\section{Ray's reduced energy of the rigid asymmetric rotor}

The levels of a rigid asymmetric rotor depend on three moments of inertia. Separating an offset and a scale factor from the energy leaves Ray's reduced energy, a function of one asymmetry parameter. A rotation through a right angle relates the reduced energies at opposite values of this parameter, and the reduced energy together with its slope gives the mean squares of the three body-fixed components of the angular momentum.

\subsection{Premises and conventions}

The molecule is taken to be a rigid body in field-free space. Its translation is separated off, and vibrational, electronic and spin degrees of freedom are left out. The wave function is a single-valued function of the orientation, so the angular momentum quantum number $J$ is a non-negative integer. The principal axes of inertia $a,b,c$ form a right-handed frame and are named so that $0<I_a<I_b<I_c$.

Angular momenta are measured in units of $\hbar$. With $J_a,J_b,J_c$ the components along the principal axes, the Hamiltonian is
\begin{equation}
H=AJ_a^2+BJ_b^2+CJ_c^2,\qquad
A=\frac{\hbar^2}{2I_a},\quad B=\frac{\hbar^2}{2I_b},\quad C=\frac{\hbar^2}{2I_c}.
\label{eq:ham}
\end{equation}
The rotational constants are energies and obey $A>B>C$. Components along axes that turn with the body satisfy the commutation relations
\begin{equation}
[J_a,J_b]=-iJ_c,\qquad [J_b,J_c]=-iJ_a,\qquad [J_c,J_a]=-iJ_b,
\label{eq:comm}
\end{equation}
whose sign is opposite to that for space-fixed components. Each body-fixed component commutes with $\mathbf{J}^2$ and with the space-fixed components. Hence $J$ and the space-fixed projection $M$ are good quantum numbers, and the energy does not depend on $M$. We fix $J$ and $M$ and work in the remaining space of dimension $2J+1$, in which
\begin{equation}
J_a^2+J_b^2+J_c^2=J(J+1).
\label{eq:casimir}
\end{equation}
The words degenerate and nondegenerate refer to this space; every level has in addition the $2J+1$ values of $M$.

\subsection{Reduction to one parameter}

Measure each rotational constant from the midpoint of the interval between $C$ and $A$, in units of half its length:
\begin{equation}
A=\frac{A+C}{2}+\frac{A-C}{2},\qquad
B=\frac{A+C}{2}+\kappa\,\frac{A-C}{2},\qquad
C=\frac{A+C}{2}-\frac{A-C}{2}.
\label{eq:split}
\end{equation}
The first and third relations are identities. The second defines Ray's asymmetry parameter,
\begin{equation}
\kappa=\frac{2B-A-C}{A-C}.
\label{eq:kappa}
\end{equation}
The ordering $A>B>C$ is equivalent to $A>C$ and $-1<\kappa<1$. The end point $\kappa=-1$ is the prolate symmetric top, $B=C$, and the end point $\kappa=1$ is the oblate symmetric top, $B=A$.

Insert Eq.~\eqref{eq:split} into Eq.~\eqref{eq:ham}. The terms proportional to $(A+C)/2$ add up to the left side of Eq.~\eqref{eq:casimir}, so that
\begin{equation}
H=\frac{A+C}{2}\,J(J+1)+\frac{A-C}{2}\,\mathcal{H}(\kappa),\qquad
\mathcal{H}(\kappa)=J_a^2+\kappa J_b^2-J_c^2.
\label{eq:reduced}
\end{equation}
The first term is a multiple of the unit operator. Therefore $H$ and the dimensionless Hermitian operator $\mathcal{H}(\kappa)$ have the same eigenvectors, and these depend on the moments of inertia through $\kappa$ alone.

We call the eigenvalues of $\mathcal{H}(\kappa)$ the reduced energies $E_\tau(\kappa)$. They are numbered in ascending order, with repetition if any coincide, by $\tau=-J,-J+1,\dots,J$; their dependence on $J$ is not written. Because $A-C$ is positive, the eigenvalues $W_\tau$ of $H$ come in the same order, and
\begin{equation}
W_\tau=\frac{A+C}{2}\,J(J+1)+\frac{A-C}{2}\,E_\tau(\kappa).
\label{eq:ray}
\end{equation}
This is Ray's form of the rotational energy. For given $J$, the $2J+1$ functions $E_\tau(\kappa)$ determine the levels of every rotor that satisfies the premises.

\subsection{Matrix elements and rotation operators}

Let $(x,y,z)$ be any cyclic permutation of $(a,b,c)$, and write $\mathcal{H}=w_xJ_x^2+w_yJ_y^2+w_zJ_z^2$ with $w_a=1$, $w_b=\kappa$ and $w_c=-1$. Take as basis the eigenvectors of $J_z$, with $J_z|K\rangle=K|K\rangle$ and $K=-J,\dots,J$. By Eq.~\eqref{eq:comm} the operators $J_\pm=J_x\mp iJ_y$ obey $[J_z,J_\pm]=\pm J_\pm$, so they raise and lower $K$ by one. The phases are chosen such that
\begin{equation}
J_\pm|K\rangle=\sqrt{J(J+1)-K(K\pm1)}\;|K\pm1\rangle .
\end{equation}
Since $J_x^2+J_y^2=J(J+1)-J_z^2$ and $J_x^2-J_y^2=(J_+^2+J_-^2)/2$, the elements of $\mathcal{H}$ are
\begin{equation}
\langle K|\mathcal{H}|K\rangle=\frac{w_x+w_y}{2}\,\bigl[J(J+1)-K^2\bigr]+w_zK^2,
\label{eq:diag}
\end{equation}
\begin{equation}
\langle K+2|\mathcal{H}|K\rangle=\frac{w_x-w_y}{4}
\sqrt{\bigl[J(J+1)-K(K+1)\bigr]\bigl[J(J+1)-(K+1)(K+2)\bigr]},
\label{eq:off}
\end{equation}
together with the transposed elements, which are equal to these. All others vanish. The matrix thus splits into a block of even $K$ and a block of odd $K$, and each block is tridiagonal.

We also need the effect of rotations on the components. Define $X_g(\phi)=e^{i\phi J_b}J_g\,e^{-i\phi J_b}$ for $g=a,b,c$. Differentiation and Eq.~\eqref{eq:comm} give $dX_a/d\phi=-X_c$ and $dX_c/d\phi=X_a$, while $X_b=J_b$. The solution with $X_g(0)=J_g$ is
\begin{equation}
X_a(\phi)=J_a\cos\phi-J_c\sin\phi,\qquad
X_c(\phi)=J_c\cos\phi+J_a\sin\phi .
\label{eq:rot}
\end{equation}
Cyclic permutation of the axes gives the corresponding relations for rotations about $a$ and $c$.

At $\phi=\pi$ these relations show that the half-turn $R_g=e^{i\pi J_g}$ preserves $J_g$ and reverses the other two components. It leaves all three squares unchanged and so commutes with $\mathcal{H}$. The operators $-J_g$ obey the commutation relations with the ordinary sign, and for integer $J$ they generate a single-valued representation of the rotation group. The $R_g$ therefore multiply as half-turns about three perpendicular axes do: they commute with one another, and
\begin{equation}
R_a^2=R_b^2=R_c^2=1,\qquad R_aR_bR_c=1 .
\label{eq:group}
\end{equation}
Finally, $R_z|K\rangle=(-1)^K|K\rangle$. The even and odd blocks of the matrix are thus the eigenspaces of $R_z$ with eigenvalues $+1$ and $-1$.

\subsection{Absence of degeneracy and labelling of the levels}

To differentiate $E_\tau(\kappa)$ we must know that the ordered eigenvalues do not cross. We prove in two steps that they are all distinct for $-1<\kappa<1$.

First consider one tridiagonal block. The difference $w_x-w_y$ equals $\kappa+1$, $-2$ or $1-\kappa$ when $z$ is $a$, $b$ or $c$, respectively, and none of these vanishes inside the interval. The square root in Eq.~\eqref{eq:off} is positive for $-J\le K\le J-2$, because $J(J+1)-K(K+1)=(J-K)(J+K+1)$. Every element next to the diagonal of the block is therefore nonzero. Row $K$ of the eigenvalue equation can then be solved for the component $K+2$ of the eigenvector in terms of the components $K$ and $K-2$. Starting from the lowest $K$ of the block, the first component fixes all the others, and if it is zero the whole vector is zero. Two independent eigenvectors with the same eigenvalue could be combined into a nonzero eigenvector with vanishing first component, which is impossible. So the eigenvalues within a block are distinct, for each choice of $z$.

Now suppose that an eigenvalue of $\mathcal{H}$ were degenerate. The three $R_g$ commute with $\mathcal{H}$ and with each other, so its eigenspace would contain two independent vectors that are eigenvectors of all three half-turns. By Eq.~\eqref{eq:group}, each vector carries three eigenvalues $\pm1$ whose product is $+1$. The two sets of signs cannot differ in all three places, since reversing three signs reverses their product. They agree for at least one axis. With that axis as $z$, both vectors lie in the same tridiagonal block, in contradiction to the first step. Hence
\begin{equation}
E_{-J}(\kappa)<E_{-J+1}(\kappa)<\dots<E_J(\kappa),\qquad -1<\kappa<1 .
\label{eq:order}
\end{equation}

The ordered eigenvalues of a Hermitian matrix are continuous functions of its elements, so each curve $E_\tau(\kappa)$ extends to the two end points. There Eq.~\eqref{eq:casimir} gives $\mathcal{H}(-1)=2J_a^2-J(J+1)$ and $\mathcal{H}(1)=J(J+1)-2J_c^2$, and therefore
\begin{equation}
E_\tau(-1)=2K_a^2-J(J+1),\qquad E_\tau(1)=J(J+1)-2K_c^2,
\label{eq:limits}
\end{equation}
where $K_a$ and $K_c$ are the absolute values of the eigenvalues of $J_a$ and $J_c$ in the respective limits. In order of ascending energy, $K_a$ runs through $0,1,1,\dots,J,J$ and $K_c$ through $J,J,\dots,1,1,0$. The level $\tau$ has position $J+\tau$ in each list, counted from zero, so that
\begin{equation}
K_a=\left\lfloor\frac{J+\tau+1}{2}\right\rfloor,\qquad
K_c=\left\lfloor\frac{J-\tau+1}{2}\right\rfloor,\qquad
\tau=K_a-K_c .
\label{eq:labels}
\end{equation}
Here $\lfloor\,\cdot\,\rfloor$ denotes the integer part, and the last relation holds because the two arguments differ by the integer $\tau$. We name a level either by $J$ and $\tau$ or by the symbol $J_{K_aK_c}$.

\subsection{Inversion symmetry}

Let $U=e^{i\pi J_b/2}$ be the quarter-turn about the axis of intermediate moment of inertia. It is unitary and acts within the space of given $J$ and $M$. Equation~\eqref{eq:rot} at $\phi=\pi/2$ gives
\begin{equation}
UJ_aU^\dagger=-J_c,\qquad UJ_bU^\dagger=J_b,\qquad UJ_cU^\dagger=J_a .
\end{equation}
The quarter-turn thus exchanges $J_a^2$ and $J_c^2$ and preserves $J_b^2$. Applied to the reduced operator, it yields
\begin{equation}
U\mathcal{H}(\kappa)U^\dagger=J_c^2+\kappa J_b^2-J_a^2=-\mathcal{H}(-\kappa).
\label{eq:opinv}
\end{equation}
Let $|\tau,\kappa\rangle$ be a normalised eigenvector of $\mathcal{H}(\kappa)$ with eigenvalue $E_\tau(\kappa)$. Equation~\eqref{eq:opinv} implies
\begin{equation}
\mathcal{H}(-\kappa)\,U|\tau,\kappa\rangle=-U\mathcal{H}(\kappa)|\tau,\kappa\rangle=-E_\tau(\kappa)\,U|\tau,\kappa\rangle .
\end{equation}
Since $U$ maps a basis onto a basis, the $2J+1$ numbers $-E_\tau(\kappa)$ make up the whole spectrum of $\mathcal{H}(-\kappa)$. A change of sign reverses their order: position $J+\tau$ from the bottom becomes position $2J-(J+\tau)=J-\tau$, which carries the label $-\tau$. We obtain the inversion symmetry
\begin{equation}
E_\tau(\kappa)=-E_{-\tau}(-\kappa).
\label{eq:inv}
\end{equation}
The counting includes repeated eigenvalues, so this relation holds at the end points too. Inside the interval the eigenvalues are distinct, and $U|\tau,\kappa\rangle$ equals $|{-\tau},-\kappa\rangle$ up to a phase factor.

By Eq.~\eqref{eq:labels}, reversing $\tau$ exchanges $K_a$ and $K_c$. The curve of the level $J_{K_aK_c}$ in the $(\kappa,E)$ plane is therefore carried into that of $J_{K_cK_a}$ by inversion through the origin, and the reduced energies for $-1\le\kappa\le0$ determine those for $0\le\kappa\le1$. The middle level $E_0(\kappa)$ is an odd function of $\kappa$, and at $\kappa=0$ the reduced spectrum is symmetric about zero. In terms of the constants, reversing $\kappa$ at fixed $A$ and $C$ means replacing $B$ by $A+C-B$. Adding Eq.~\eqref{eq:ray} for the two Hamiltonians cancels the reduced energies and leaves
\begin{equation}
W_\tau(A,B,C)+W_{-\tau}(A,A+C-B,C)=(A+C)\,J(J+1).
\end{equation}

\subsection{Mean squared components}

For $-1<\kappa<1$, Eq.~\eqref{eq:order} makes $E_\tau(\kappa)$ a simple root of the characteristic polynomial, whose coefficients are polynomials in $\kappa$. By the implicit function theorem it is differentiable; we write $E_\tau'=dE_\tau/d\kappa$. The normalised eigenvector $|\psi\rangle=|\tau,\kappa\rangle$ can be chosen differentiable as well, because the recursion within its block builds it from $\kappa$ and $E_\tau$ with nonvanishing denominators. Differentiating $E_\tau=\langle\psi|\mathcal{H}|\psi\rangle$ gives
\begin{equation}
E_\tau'=\langle\psi|\frac{d\mathcal{H}}{d\kappa}|\psi\rangle
+\langle\psi'|\mathcal{H}|\psi\rangle+\langle\psi|\mathcal{H}|\psi'\rangle .
\end{equation}
By the eigenvalue equation the last two terms equal $E_\tau\,d\langle\psi|\psi\rangle/d\kappa$, which is zero since the norm is constant. This is the Hellmann--Feynman theorem. With $d\mathcal{H}/d\kappa=J_b^2$, and with angle brackets for expectation values in $|\psi\rangle$, it reads
\begin{equation}
\langle J_b^2\rangle=E_\tau' .
\label{eq:jb}
\end{equation}

Two further linear relations come from the expectation values of Eq.~\eqref{eq:casimir} and of $\mathcal{H}$ itself. After Eq.~\eqref{eq:jb} is inserted, they are
\begin{equation}
\langle J_a^2\rangle+\langle J_c^2\rangle=J(J+1)-E_\tau',\qquad
\langle J_a^2\rangle-\langle J_c^2\rangle=E_\tau-\kappa E_\tau' .
\end{equation}
Half their sum and half their difference are
\begin{equation}
\langle J_a^2\rangle=\frac12\Bigl[J(J+1)+E_\tau-(\kappa+1)E_\tau'\Bigr],
\label{eq:ja}
\end{equation}
\begin{equation}
\langle J_c^2\rangle=\frac12\Bigl[J(J+1)-E_\tau+(\kappa-1)E_\tau'\Bigr].
\label{eq:jc}
\end{equation}
The value and the slope of one curve thus give all three mean squares, without the eigenvector. Equations~\eqref{eq:jb}, \eqref{eq:ja} and \eqref{eq:jc} hold for every level of a field-free rigid rotor with integer $J$ and $A>B>C$.

These mean squares are also the variances of the components. The nondegenerate state $|\psi\rangle$ is an eigenvector of each half-turn, with eigenvalue $\pm1$, and each $J_g$ is reversed by a half-turn about another axis. Hence $\langle J_g\rangle=-\langle J_g\rangle=0$.

The eigenvalues of $J_b^2$ lie between $0$ and $J^2$, so Eq.~\eqref{eq:jb} implies $0\le E_\tau'\le J^2$. No reduced energy decreases with increasing $\kappa$, and each lies between its two limits in Eq.~\eqref{eq:limits}.

Differentiation of Eq.~\eqref{eq:inv} shows that the slope of $E_{-\tau}$ at $-\kappa$ equals that of $E_\tau$ at $\kappa$. Passing from $(\tau,\kappa)$ to $(-\tau,-\kappa)$ therefore reverses $E$ and $\kappa$ and preserves $E'$, which turns Eqs.~\eqref{eq:ja} and \eqref{eq:jc} into each other:
\begin{equation}
\langle J_a^2\rangle_{\tau,\kappa}=\langle J_c^2\rangle_{-\tau,-\kappa},\qquad
\langle J_b^2\rangle_{\tau,\kappa}=\langle J_b^2\rangle_{-\tau,-\kappa}.
\label{eq:swap}
\end{equation}

The mean squares also give the response of a level to a change of the rotational constants. From Eq.~\eqref{eq:kappa},
\begin{equation}
\frac{\partial\kappa}{\partial A}=-\frac{\kappa+1}{A-C},\qquad
\frac{\partial\kappa}{\partial B}=\frac{2}{A-C},\qquad
\frac{\partial\kappa}{\partial C}=\frac{\kappa-1}{A-C}.
\end{equation}
Applying the chain rule to Eq.~\eqref{eq:ray} with these derivatives, we find that $\partial W_\tau/\partial A$, $\partial W_\tau/\partial B$ and $\partial W_\tau/\partial C$ are the right sides of Eqs.~\eqref{eq:ja}, \eqref{eq:jb} and \eqref{eq:jc}, respectively. Thus
\begin{equation}
dW_\tau=\langle J_a^2\rangle\,dA+\langle J_b^2\rangle\,dB+\langle J_c^2\rangle\,dC .
\label{eq:dw}
\end{equation}

\subsection{Closed forms for $J=1$ and $J=2$}

Choose $z=a$, so that $w_x+w_y=\kappa-1$, $w_x-w_y=\kappa+1$ and $w_z=1$ in Eqs.~\eqref{eq:diag} and \eqref{eq:off}. For $J=1$ the even block is the single element $\kappa-1$. In the odd block all four elements equal $(\kappa+1)/2$, and the eigenvalues are $0$ and $\kappa+1$.

For $J=2$ the odd block has diagonal elements $(5\kappa-3)/2$ and off-diagonal elements $3(\kappa+1)/2$, hence eigenvalues $\kappa-3$ and $4\kappa$. In the even block, $|0\rangle$ is coupled to each of $|2\rangle$ and $|{-2}\rangle$ by $\sqrt6\,(\kappa+1)/2$. The combination $(|2\rangle-|{-2}\rangle)/\sqrt2$ is therefore uncoupled and has the eigenvalue $\kappa+3$. In the basis formed by $|0\rangle$ and $(|2\rangle+|{-2}\rangle)/\sqrt2$ there remains the matrix
\begin{equation}
\begin{pmatrix}3(\kappa-1)&\sqrt3\,(\kappa+1)\\ \sqrt3\,(\kappa+1)&\kappa+3\end{pmatrix},
\label{eq:two}
\end{equation}
with eigenvalues
\begin{equation}
2\kappa\pm\sqrt{(\kappa-3)^2+3(\kappa+1)^2}=2\kappa\pm2s,\qquad s=\sqrt{\kappa^2+3}.
\end{equation}
Since the curves do not cross, their order at $\kappa=0$ fixes $\tau$ throughout the interval. Equations~\eqref{eq:jb}, \eqref{eq:ja} and \eqref{eq:jc}, with $ds/d\kappa=\kappa/s$, then give the following results.

\begin{center}
\begin{tabular}{cccccc}
\hline
Level & $\tau$ & $E_\tau$ & $\langle J_a^2\rangle$ & $\langle J_b^2\rangle$ & $\langle J_c^2\rangle$\\
\hline
$1_{01}$ & $-1$ & $\kappa-1$ & $0$ & $1$ & $1$\\
$1_{11}$ & $0$ & $0$ & $1$ & $0$ & $1$\\
$1_{10}$ & $1$ & $\kappa+1$ & $1$ & $1$ & $0$\\
\hline
$2_{02}$ & $-2$ & $2\kappa-2s$ & $2+(\kappa-3)/s$ & $2-2\kappa/s$ & $2+(\kappa+3)/s$\\
$2_{12}$ & $-1$ & $\kappa-3$ & $1$ & $1$ & $4$\\
$2_{11}$ & $0$ & $4\kappa$ & $1$ & $4$ & $1$\\
$2_{21}$ & $1$ & $\kappa+3$ & $4$ & $1$ & $1$\\
$2_{20}$ & $2$ & $2\kappa+2s$ & $2-(\kappa-3)/s$ & $2+2\kappa/s$ & $2-(\kappa+3)/s$\\
\hline
\end{tabular}
\end{center}

In each row the mean squares add up to $J(J+1)$. Because $s$ is even in $\kappa$, rows of the same $J$ and opposite $\tau$ satisfy Eqs.~\eqref{eq:inv} and \eqref{eq:swap}.

The squared angular momentum of the level $2_{02}$ shifts from the $b$ axis to the other two axes as $\kappa$ increases, as the plot of its three mean squares shows; their sum stays at $J(J+1)=6$. The curves run from the prolate limit, where $\langle J_a^2\rangle=K_a^2=0$ and $\langle J_b^2\rangle=\langle J_c^2\rangle=3$, to the oblate limit, where $\langle J_c^2\rangle=K_c^2=4$ and $\langle J_a^2\rangle=\langle J_b^2\rangle=1$. The vertical line marks $\kappa=-0.4532$, the value for the model of H$_2$O treated next.

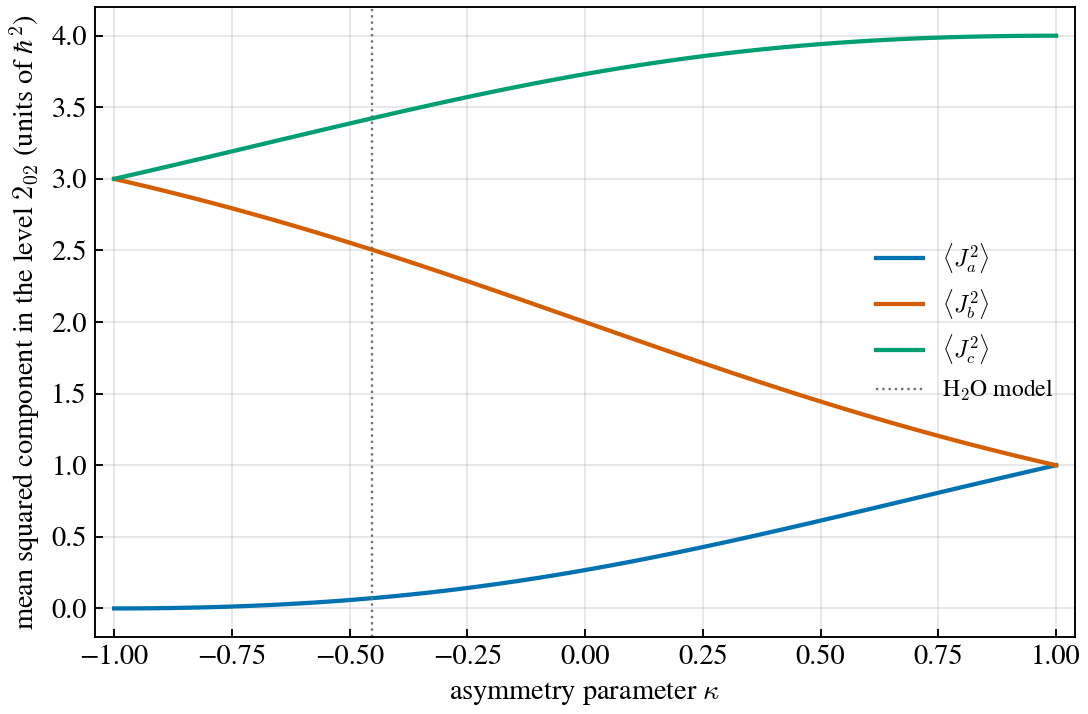

\subsection{Numerical illustration: a rigid model of H$_2$O}

Take three point masses, $m_{\mathrm H}=1.007825$ amu for each hydrogen atom and $m_{\mathrm O}=15.994915$ amu for the oxygen atom, with an assumed bond length $r=0.96$~\AA{} and an assumed bond angle $\theta=105^\circ$. All numbers below belong to this model.

The two mirror planes fix the principal axes. One axis is the bisector of the bond angle, one lies in the molecular plane at right angles to the bisector, and one is normal to the plane. With the total mass $m=m_{\mathrm O}+2m_{\mathrm H}$, the centre of mass lies on the bisector at the distance $d=(2m_{\mathrm H}/m)\,r\cos(\theta/2)$ from the oxygen atom. By the parallel-axis theorem the moment about the in-plane axis normal to the bisector is $2m_{\mathrm H}r^2\cos^2(\theta/2)-md^2$. For a planar body the moment about the normal to the plane is the sum of the two in-plane moments. Thus
\begin{equation}
I_a=\frac{2m_{\mathrm H}m_{\mathrm O}}{m}\,r^2\cos^2\frac{\theta}{2},\qquad
I_b=2m_{\mathrm H}r^2\sin^2\frac{\theta}{2},\qquad
I_c=I_a+I_b .
\label{eq:inertia}
\end{equation}
The values are $0.6114$, $1.1692$ and $1.7806$ amu\,\AA$^2$, in ascending order, so the bisector is indeed the $b$ axis. We quote energies as wavenumbers, that is, divided by Planck's constant and the speed of light. Then $A=27.573$ cm$^{-1}$, $B=14.418$ cm$^{-1}$ and $C=9.467$ cm$^{-1}$, and
\begin{equation}
\kappa=-0.4532,\qquad s=1.7903.
\end{equation}
All three constants are proportional to $r^{-2}$, so $\kappa$ and the mean squares do not depend on the assumed bond length. For $J=2$ the offset in Eq.~\eqref{eq:ray} is $3(A+C)=111.12$ cm$^{-1}$ and the scale factor is $(A-C)/2=9.053$ cm$^{-1}$. The five levels follow.

\begin{center}
\begin{tabular}{cccccc}
\hline
Level & $E_\tau$ & $W_\tau$ (cm$^{-1}$) & $\langle J_a^2\rangle$ & $\langle J_b^2\rangle$ & $\langle J_c^2\rangle$\\
\hline
$2_{02}$ & $-4.4870$ & $70.50$ & $0.0712$ & $2.5062$ & $3.4225$\\
$2_{12}$ & $-3.4532$ & $79.86$ & $1$ & $1$ & $4$\\
$2_{11}$ & $-1.8126$ & $94.71$ & $1$ & $4$ & $1$\\
$2_{21}$ & $2.5468$ & $134.18$ & $4$ & $1$ & $1$\\
$2_{20}$ & $2.6744$ & $135.33$ & $3.9288$ & $1.4938$ & $0.5775$\\
\hline
\end{tabular}
\end{center}

The level $2_{02}$ has the label $K_a=0$ but a nonzero $\langle J_a^2\rangle$. As an eigenvector of the matrix \eqref{eq:two} it is a superposition of states with $J_a^2=0$ and $J_a^2=4$, and the weight of the latter is $\langle J_a^2\rangle/4=0.0178$. By Eqs.~\eqref{eq:inv} and \eqref{eq:swap}, the same row of the table describes the level $2_{20}$ at $\kappa=0.4532$, which has the reduced energy $4.4870$, with $\langle J_a^2\rangle=3.4225$ and $\langle J_c^2\rangle=0.0712$.

The mean squares also tell how the levels move when the bond angle of the model is changed at fixed $r$. Equation~\eqref{eq:inertia}, with its consequence $1/C=1/A+1/B$, gives
\begin{equation}
\frac{dA}{d\theta}=A\tan\frac{\theta}{2},\qquad
\frac{dB}{d\theta}=-B\cot\frac{\theta}{2},\qquad
\frac{dC}{d\theta}=C^2\left(\frac1A\tan\frac{\theta}{2}-\frac1B\cot\frac{\theta}{2}\right)
\end{equation}
for $\theta$ in radians. Converted to degrees, these derivatives are $0.627$, $-0.193$ and $-0.00932$ cm$^{-1}$ per degree. Weighting them with the mean squares according to Eq.~\eqref{eq:dw} gives $dW_\tau/d\theta=-0.471$ cm$^{-1}$ per degree for $2_{02}$ and $2.17$ cm$^{-1}$ per degree for $2_{20}$. Opening the angle lowers $2_{02}$, whose squared angular momentum lies mainly along $b$ and $c$, and raises $2_{20}$, whose squared angular momentum lies mainly along $a$.